Question: Why does an ion-bombarded alloy surface approach its steady composition exponentially, and why are the fractions "swapped" in the constant?

I am modelling a SiGe surface under 300 eV Ar⁺. The ions keep a thin altered layer of depth d and atomic density n well mixed, and Ge and Si have different sputtering yields. I expected the composition to relaxation over a fluence n·d/Y, with Y the total yield of the fresh surface. Instead I was given

F₀ = n·d / [YA(1 − cb) + YB·cb],

where cb is the bulk fraction of A. Here YA is multiplied by the fraction of B, and YB by the fraction of A. Where does that come from? And how can the approach be a pure exponential if the total yield, and with it the speed of the surface, changes along the way?

Answer:

The constant is right. The swap arises because each sputtered atom is replaced by one from the bulk, and replacing an A atom by another A atom changes nothing. The exponential survives because the supply from the bulk is linear in the layer composition. Here is the full derivation.

1. Premises and conventions

The alloy has two components, A and B. The symbols are:

F = ion fluence, the number of ions received per unit area
c(F) = atomic fraction of A in the altered layer
cb = atomic fraction of A in the bulk, with 0 < cb < 1
N = n·d = number of alloy atoms per unit area in the layer

The premises are:

(a) The layer is well mixed, so one number c describes its composition at each fluence.

(b) The component yields YA and YB are positive constants, defined per unit layer fraction. One ion removes on average c·YA atoms of A and (1 − c)·YB atoms of B.

(c) The depth d and the density n stay constant, and the bulk has the same atomic density n. As the surface recedes, the lower boundary of the layer advances equally far into the bulk.

(d) Material below the layer keeps the composition cb until the boundary reaches it. No atoms cross the boundary by diffusion or segregation.

(e) Sputtered atoms do not return, and retained argon is left out of the atom count.

(f) The surface is planar, and averages over many ions are treated as continuous functions of F.

2. The balance of A atoms

By premise (b), the total number of atoms removed per ion is

Y(c) = c·YA + (1 − c)·YB.

During a small fluence dF, the layer loses Y(c)·dF atoms per unit area. Since N is constant, the advancing lower boundary must bring in the same number. By premise (d), a fraction cb of them is A. Thus, per unit area:

A atoms gained from the bulk: cb·Y(c)·dF
A atoms lost by sputtering: c·YA·dF

The layer contains N·c atoms of A per unit area, so its change is

N·dc/dF = cb·Y(c) − c·YA.

Now insert Y(c) and expand:

N·dc/dF = cb·[c·YA + (1 − c)·YB] − c·YA
= cb·c·YA + cb·YB − cb·c·YB − c·YA
= cb·YB − c·[YA − cb·YA + cb·YB]
= cb·YB − c·[YA(1 − cb) + YB·cb].

Call the bracket K:

K = YA(1 − cb) + YB·cb.

The balance is then

N·dc/dF = cb·YB − K·c. (1)

The recession speed does depend on c, but Y(c) is linear in c and is multiplied by the constant cb. No c² term appears, so (1) is a linear equation with constant coefficients.

3. The steady composition

Set dc/dF = 0 in (1). Because both yields are positive and 0 < cb < 1, K is positive, and division by K gives

c∞ = cb·YB/K. (2)

The fraction of B follows by subtraction:

1 − c∞ = (K − cb·YB)/K = (1 − cb)·YA/K.

Both fractions are positive, so c∞ lies between 0 and 1. The ratio of emitted A to emitted B in the steady state is

c∞·YA / [(1 − c∞)·YB] = cb/(1 − cb).

The sputtered material therefore has the bulk composition in the steady state, as conservation of atoms requires for a layer whose contents no longer change. The layer itself differs from the bulk by

cb − c∞ = cb·(K − YB)/K = cb(1 − cb)(YA − YB)/K. (3)

The last step uses K − YB = (1 − cb)(YA − YB). If A has the larger component yield, the layer becomes poorer in A than the bulk.

4. The approach to it

Let u = c − c∞ be the distance from the steady composition. From (2), cb·YB = K·c∞, so (1) becomes

N·du/dF = K·c∞ − K·c = −K·u.

Multiply u by exp(K·F/N) and differentiate:

d/dF [u·exp(K·F/N)] = exp(K·F/N)·[du/dF + K·u/N] = 0.

The product is constant and equals its value at F = 0. For an initial layer fraction c₀, this gives

c(F) = c∞ + (c₀ − c∞)·exp(−F/F₀), (4)

with

F₀ = N/K = n·d / [YA(1 − cb) + YB·cb]. (5)

This is the stated result. The initial fraction c₀ sets the amplitude but does not enter F₀. For a freshly exposed bulk surface, c₀ = cb.

5. Why the fractions are swapped

Follow the places in the layer rather than the total balance. There are N·c atoms of A per unit area, and c·YA of them are removed per ion. The removal probability of any one A atom, per unit fluence, is therefore YA/N. For a B atom it is YB/N.

Assign to each removed atom the bulk atom that replaces it. The replacement is B with probability 1 − cb and A with probability cb. The exchanges that change the composition have these rates per unit fluence:

A replaced by B: YA(1 − cb)/N
B replaced by A: YB·cb/N

The layer fraction therefore obeys

dc/dF = −c·YA(1 − cb)/N + (1 − c)·YB·cb/N.

Collecting the terms in c gives (1) again. The relaxation rate is the sum of the two exchange rates, K/N. Each yield is weighted by the bulk fraction of the other component because a like-for-like replacement leaves c unchanged.

Your expected constant used the total yield of the fresh surface,

Yi = YA·cb + YB(1 − cb).

Subtracting it from K gives

K − Yi = (1 − 2cb)(YA − YB).

The two constants agree if cb = 1/2 or if YA = YB. Otherwise they differ.

6. What happens to the yield and the eroded depth

Since Y(c) is linear in c, it relaxes with the same constant. Its steady value is

Y∞ = c∞·YA + (1 − c∞)·YB
= [cb·YB·YA + (1 − cb)·YA·YB]/K
= YA·YB/K.

Starting from the fresh bulk surface,

Y(F) = Y∞ + (Yi − Y∞)·exp(−F/F₀). (6)

The difference in the amplitude follows from (3):

Yi − Y∞ = (YA − YB)(cb − c∞)
= cb(1 − cb)(YA − YB)²/K.

It is positive whenever the component yields differ. The total yield then falls during the transient, whichever component sputters more readily.

The eroded depth z grows by dz = Y·dF/n. Integrating (6) from zero fluence gives

z(F) = {Y∞·F + (Yi − Y∞)·F₀·[1 − exp(−F/F₀)]}/n. (7)

This also settles the question about the changing surface speed. Dividing dc/dF by dz/dF gives

dc/dz = −K·(c − c∞)/[d·Y(c)].

For unequal yields, the factor K/[d·Y(c)] changes as c changes. The composition is then a pure exponential in fluence, but not in eroded depth.

One more balance follows. The amount of A emitted beyond the bulk proportion is the integral of c·YA − cb·Y(c) over fluence. By the balance in section 2, this integrand is −N·dc/dF. Over the complete transient from a fresh surface, the excess per unit area is therefore

ΔA = N·(cb − c∞). (8)

A negative value would mean a deficit of emitted A.

7. Numerical illustration: a SiGe model under 300 eV Ar⁺

Let A be Ge and B be Si. The given conditions are a bulk Ge fraction cb = 0.3 and a constant ion flux J = 1.0 × 10¹⁵ cm⁻² s⁻¹. The model parameters are assumed:

n = 5.0 × 10²² cm⁻³
d = 2 nm
YA = 0.8 for Ge
YB = 0.4 for Si

The ion energy enters through the assumed yields and layer depth, so the results below belong to this model.

First, the number of atoms in the layer and the weighted yield:

N = n·d = 1.00 × 10¹⁶ cm⁻²
K = 0.8 × (1 − 0.3) + 0.4 × 0.3 = 0.680

Equation (5) then gives

F₀ = N/K = 1.47 × 10¹⁶ cm⁻².

At constant flux, F = J·t, so the time constant is

τ = F₀/J = 14.7 s.

The constant you expected, N/Yi, would be 1.92 × 10¹⁶ cm⁻², which is larger than F₀ for these parameters.

From (2), the steady Ge fraction in the layer is

c∞ = 0.3 × 0.4 / 0.680 = 0.176.

The layer is thus depleted in Ge relative to the bulk. Starting from the fresh surface, its Ge fraction after one constant F₀ is

c(F₀) = c∞ + (cb − c∞)/e = 0.222.

To leave a fraction p = 0.05 of the initial deviation, equation (4) requires exp(−F/F₀) = p, hence

F = F₀·ln(1/p) = 4.41 × 10¹⁶ cm⁻²,

reached after 44.1 s.

Equation (4) is plotted here against fluence for the fresh surface, c₀ = cb = 0.3, with YA = 0.8, YB = 0.4 and N = 1.00 × 10¹⁶ cm⁻² held fixed. The second curve has the same initial and steady fractions but uses the constant you expected, N/Yi, in place of F₀. It lies above the first throughout the transient, so it would make the loss of Ge from the layer look too slow.

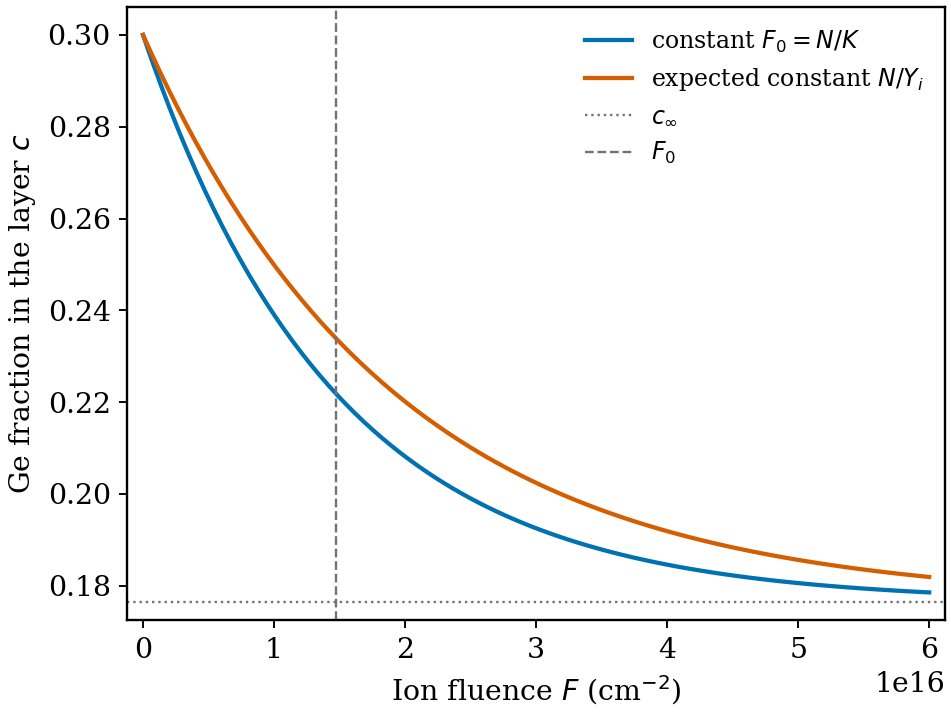

Meanwhile the total yield falls from Yi = 0.520 towards Y∞ = 0.471 atoms per ion. By (7), the depth eroded after one F₀ is 1.48 nm, less than the layer depth. By (8), the complete transient releases an excess of 1.24 × 10¹⁵ Ge atoms per cm² beyond the bulk proportion.

So the model surface relaxes with F₀ = 1.47 × 10¹⁶ Ar⁺ ions per cm², from a Ge fraction of 0.3 towards 0.176.